# Indentation size effect from geometrically necessary dislocations

A conical indent of depth $h$ in a metal that hardens by the Taylor relation has the hardness

$$H=H_0\sqrt{1+\frac{h^*}{h}},\qquad h^*=\frac{81}{2}\,b\,\alpha^2\tan^2\theta\left(\frac{\mu}{H_0}\right)^2 .$$

The problems below build this law from a count of dislocation loops and then apply it to a thick aluminium pad.

## Conventions and premises

- $\theta$ is the angle between the cone face and the original flat surface. It is the complement of the cone's half-angle.
- $h$ is the depth of the tip below the original surface, and $a$ is the contact radius. The contact edge stays at the level of the original surface, so $\tan\theta=h/a$.
- $H$ is the load divided by the projected contact area $\pi a^2$.
- $b$ is the length of the Burgers vector, $\mu$ the shear modulus and $\alpha$ the dimensionless Taylor coefficient.
- A dislocation density $\rho$ is line length per volume. $\rho_G$ counts the geometrically necessary dislocations, which the shape of the indent requires. $\rho_S$ counts the statistically stored ones and is taken as independent of $h$.

## Problem 1: How much dislocation line does the indent need?

Model the indent by coaxial circular loops whose Burgers vector is normal to the surface. Each loop lowers the material inside it by $b$. Find the total line length $\lambda$.

**Solution.** At distance $r$ from the axis the surface must sink by

$$w(r)=h\left(1-\frac{r}{a}\right).$$

The depth at $r$ is $b$ times the number of loops with a radius larger than $r$. The number of loops with radii between $r$ and $r+dr$ is therefore

$$dn=-\frac{1}{b}\frac{dw}{dr}\,dr=\frac{h}{ab}\,dr .$$

Each has the length $2\pi r$, so

$$\lambda=\int_0^a 2\pi r\,\frac{h}{ab}\,dr=\frac{\pi a h}{b}.$$

The same length follows from a discrete count. Let $h=Nb$ with an integer $N$, and place the loops at the radii $r_j=(j-\tfrac12)a/N$. Between $r_j$ and $r_{j+1}$ the staircase has the depth $(N-j)b$, which is the depth of the cone at $r=ja/N$, the middle of the step. The sum is

$$\sum_{j=1}^{N}2\pi\left(j-\tfrac12\right)\frac{a}{N}=\pi aN=\frac{\pi ah}{b}.$$

For this placement the integral and the sum agree for every whole number of loops.

## Problem 2: What density does this length give?

Assume that the loops are stored in a hemisphere of radius $a$ below the contact, and that their mean density sets the strength. Find $\rho_G$ as a function of $h$.

**Solution.** The hemisphere has the volume $V=\tfrac23\pi a^3$. Hence

$$\rho_G=\frac{\lambda}{V}=\frac{\pi ah/b}{2\pi a^3/3}=\frac{3h}{2ba^2}.$$

With $a=h/\tan\theta$ this becomes

$$\rho_G=\frac{3\tan^2\theta}{2bh}.$$

The line length grows as $h^2$ at fixed $\theta$, and the volume grows as $h^3$. Their ratio falls as $1/h$, and this is the source of the size effect. A cone keeps its shape as it sinks, so a theory without a length such as $b$ would have nothing to compare $h$ with.

## Problem 3: How does density become hardness?

Use three premises:

1. The Taylor relation gives the shear flow stress $\tau=\alpha\mu b\sqrt{\rho_S+\rho_G}$, with one $\alpha$ for both kinds of dislocation.
2. The metal yields by the von Mises criterion.
3. The hardness is three times the uniaxial flow stress, $H=3\sigma$.

Find $H$ in terms of the two densities.

**Solution.** The von Mises criterion compares stress states through $J_2=\tfrac12 s_{ij}s_{ij}$, where $s_{ij}$ is the stress with its mean normal part removed. Repeated indexes are summed.

For pure shear, the two nonzero entries are both $\tau$, and $J_2=\tau^2$. For uniaxial stress $\sigma$, the diagonal of $s_{ij}$ is $(2\sigma/3,-\sigma/3,-\sigma/3)$, and

$$J_2=\frac12\left(\frac49+\frac19+\frac19\right)\sigma^2=\frac{\sigma^2}{3}.$$

Equal $J_2$ at yield gives $\sigma=\sqrt3\,\tau$. The third premise then gives

$$H=3\sqrt3\,\alpha\mu b\sqrt{\rho_S+\rho_G}.$$

## Problem 4: The depth law

Let $H_0$ be the hardness that $\rho_S$ alone would give. Derive the law for $H(h)$ and express $h^*$ first through $\rho_S$, then through $H_0$.

**Solution.** Setting $\rho_G=0$ in the last result gives

$$H_0=3\sqrt3\,\alpha\mu b\sqrt{\rho_S}.$$

Division removes the common factor:

$$\frac{H}{H_0}=\sqrt{1+\frac{\rho_G}{\rho_S}}=\sqrt{1+\frac{h^*}{h}},\qquad h^*=\frac{3\tan^2\theta}{2b\rho_S}.$$

At $h=h^*$ the two densities are equal, and $H=\sqrt2\,H_0$.

To bring in $H_0$, solve its definition for the density:

$$\rho_S=\frac{H_0^2}{27\alpha^2\mu^2b^2}.$$

Insertion gives

$$h^*=\frac{3\tan^2\theta}{2b}\cdot\frac{27\alpha^2\mu^2b^2}{H_0^2}
=\frac{81}{2}\,b\,\alpha^2\tan^2\theta\left(\frac{\mu}{H_0}\right)^2 .$$

The two forms answer different questions. At fixed $\rho_S$, a change of $\alpha$ or $\mu$ leaves $h^*$ unchanged, because $H_0$ changes in proportion. At fixed $H_0$, a larger $\alpha\mu$ means a smaller $\rho_S$ and so a larger $h^*$.

The local steepness of the law is

$$m=-\frac{d\ln H}{d\ln h}=\frac{h^*}{2(h+h^*)}.$$

It runs from $\tfrac12$ for $h\ll h^*$ to zero for $h\gg h^*$.

## Problem 5: Finding $H_0$ from one reading

Suppose that $b$, $\alpha$, $\mu$ and $\theta$ are known, and that one indent of depth $h_1$ gives the hardness $H_1$. Find $H_0$, and find how errors in $H_1$ and $\alpha$ pass into it.

**Solution.** Squaring the law gives a straight line in $1/h$:

$$H^2=H_0^2+\frac{S}{h},\qquad S=H_0^2h^*=\frac{81}{2}\,b\,\alpha^2\mu^2\tan^2\theta .$$

The slope $S$ contains neither $\rho_S$ nor $H_0$. One reading therefore fixes the intercept:

$$H_0=\sqrt{H_1^2-\frac{S}{h_1}}.$$

A real, nonzero $H_0$ requires $H_1^2>S/h_1$. A reading that breaks this condition contradicts the chosen parameters or the premises.

For small errors, differentiate $H_0^2=H_1^2-S/h_1$. At fixed $S$ and $h_1$,

$$\frac{\partial\ln H_0}{\partial\ln H_1}=\frac{H_1^2}{H_0^2}=1+\frac{h^*}{h_1}.$$

Since $S\propto\alpha^2$, at fixed $H_1$ and $h_1$,

$$\frac{\partial\ln H_0}{\partial\ln\alpha}=-\frac{S}{h_1H_0^2}=-\frac{h^*}{h_1}.$$

Both factors shrink in magnitude as $h_1$ grows, so a deeper reading fixes $H_0$ more firmly.

## Problem 6: A shear modulus for aluminium

The law needs one $\mu$, while a cubic crystal has three elastic constants. Find $\mu$ for an untextured aluminium polycrystal from $C_{11}=$ 106.75 GPa, $C_{12}=$ 60.41 GPa and $C_{44}=$ 28.34 GPa (room temperature, compiled values, Blaschke).

**Solution.** Take two perpendicular unit vectors $\mathbf n$ and $\mathbf m$, with components $n_p$ and $m_p$ along the cube axes. The shear stiffness in their plane is

$$C_{nmnm}=C_{44}+(C_{11}-C_{12}-2C_{44})\sum_{p=1}^{3}n_p^2m_p^2 .$$

To average the sum over all orientations, write $n_3=u$ and $m_3^2=(1-u^2)\cos^2\psi$. The three axes contribute equally, so

$$\left\langle\sum_p n_p^2m_p^2\right\rangle=\frac{3}{4\pi}\int_{-1}^{1}du\int_0^{2\pi}d\psi\;u^2(1-u^2)\cos^2\psi=\frac15 .$$

If all grains share the same strain (Voigt), the stiffness is averaged:

$$\mu_V=\frac{C_{11}-C_{12}+3C_{44}}{5}.$$

If all grains share the same stress (Reuss), the compliance is averaged. The compliance tensor has the same cubic form, with $S_{1212}=1/(4C_{44})$ and $S_{1111}-S_{1122}=1/(C_{11}-C_{12})$. An isotropic solid has $S_{1212}=1/(4\mu_R)$. The same average of $\tfrac15$ gives

$$\frac{1}{\mu_R}=\frac{4}{5(C_{11}-C_{12})}+\frac{3}{5C_{44}} .$$

The values are $\mu_V=$ 26.27 GPa and $\mu_R=$ 26.02 GPa. By Hill's theorem they bound the modulus of a statistically isotropic polycrystal with bonded grains. We use their arithmetic mean, $\mu=$ 26.14 GPa. The gap between the bounds is 0.97% of this mean.

## Problem 7: The thick aluminium pad

A model pad of untextured aluminium is 4000 nm thick. A cone with $\theta=$ 20° gives a made-up reading of $H_1=$ 0.6 GPa at $h_1=$ 500 nm. Take the assumed parameters $b=$ 0.29 nm and $\alpha=$ 0.3, and the modulus from Problem 6. Assume also that the layers below the pad leave $H=3\sigma$ unchanged as long as the storage hemisphere fits into the pad.

1. Find $H_0$, $h^*$ and $\rho_S$.
2. Predict the hardness at other depths.
3. Can this cone reach a depth at which $H$ exceeds $H_0$ by just 10% while the storage hemisphere still fits into the pad?

**Solution, part 1.** The slope of $H^2$ against $1/h$ is

$S=\tfrac{81}{2}b\alpha^2\mu^2\tan^2\theta=$ 95.7 GPa² nm.

The reading meets the condition $H_1^2>S/h_1$. Problem 5 then gives

- $H_0=\sqrt{H_1^2-S/h_1}=$ 0.411 GPa,
- $h^*=S/H_0^2=$ 568 nm,
- $\rho_S=H_0^2/(27\alpha^2\mu^2b^2)=$ 1.21 × 10¹⁵ m⁻².

A relative error in $H_1$ reaches $H_0$ multiplied by 2.14. A relative error in $\alpha$ reaches it multiplied by −1.14; the minus sign means that a larger assumed $\alpha$ lowers the inferred $H_0$.

**Part 2.** The hemisphere has the radius $a=h/\tan\theta$. It fits into the pad up to the depth

$h_{\max}=t\tan\theta=$ 1460 nm,

where $t$ is the pad thickness. The law gives the following values; the last row is at $h_{\max}$.

| $h$ (nm) | $\rho_G$ (m⁻²) | $H$ (GPa) | $m$ |
|---|---|---|---|
| 200 | 3.43 × 10¹⁵ | 0.804 | 0.370 |
| 500 | 1.37 × 10¹⁵ | 0.6 | 0.266 |
| 1000 | 6.85 × 10¹⁴ | 0.514 | 0.181 |
| 1460 | 4.71 × 10¹⁴ | 0.484 | 0.140 |

The row at 500 nm repeats the reading that fixed $H_0$. The other rows are predictions.

**Part 3.** Let $\eta$ be the allowed relative excess, so $H=(1+\eta)H_0$. Squaring the law and solving for the depth gives

$$h_\eta=\frac{h^*}{(1+\eta)^2-1}.$$

For $\eta=$ 10% this is 2700 nm, which is larger than $h_{\max}$. The answer is no: at that depth the hemisphere no longer fits into the pad. At $h_{\max}$ the hardness still exceeds $H_0$ by 17.9%.

The depth $h$ is varied in the plot of the hardness, with $\theta=$ 20°, $H_0=$ 0.411 GPa and $S=$ 95.7 GPa² nm held fixed; the falling curve $\sqrt{S/h}$ is the hardness that $\rho_G$ alone would give. It crosses the level $H_0$ at $h^*=$ 568 nm, where the two densities are equal. The depth law comes down to $(1+\eta)H_0$ only to the right of $h_{\max}$, where its curve applies to a thicker pad.

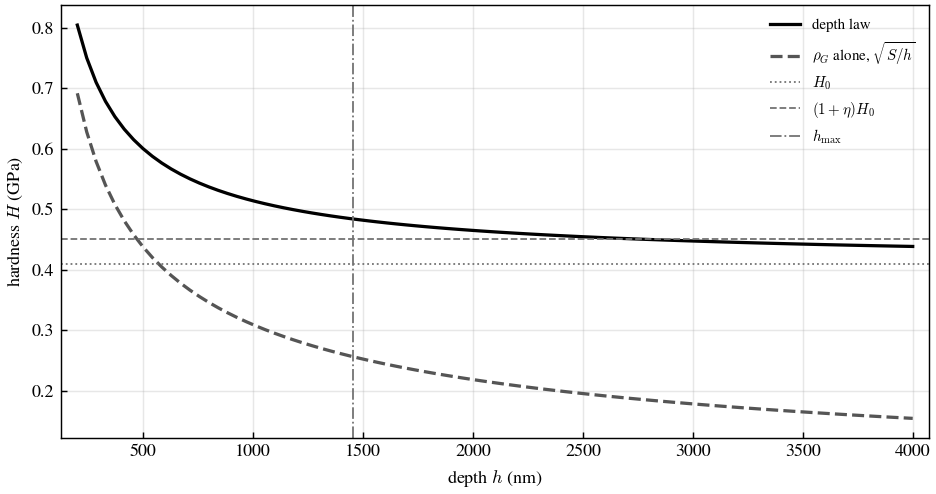

With this cone, the hardness at $h_{\max}$ therefore cannot replace $H_0$ to within 10%; the line $H^2=H_0^2+S/h$ gives $H_0$ instead. The values of $H_0$, $h^*$ and $\rho_S$ belong to the model, since they rest on the made-up reading and on the assumed $b$ and $\alpha$.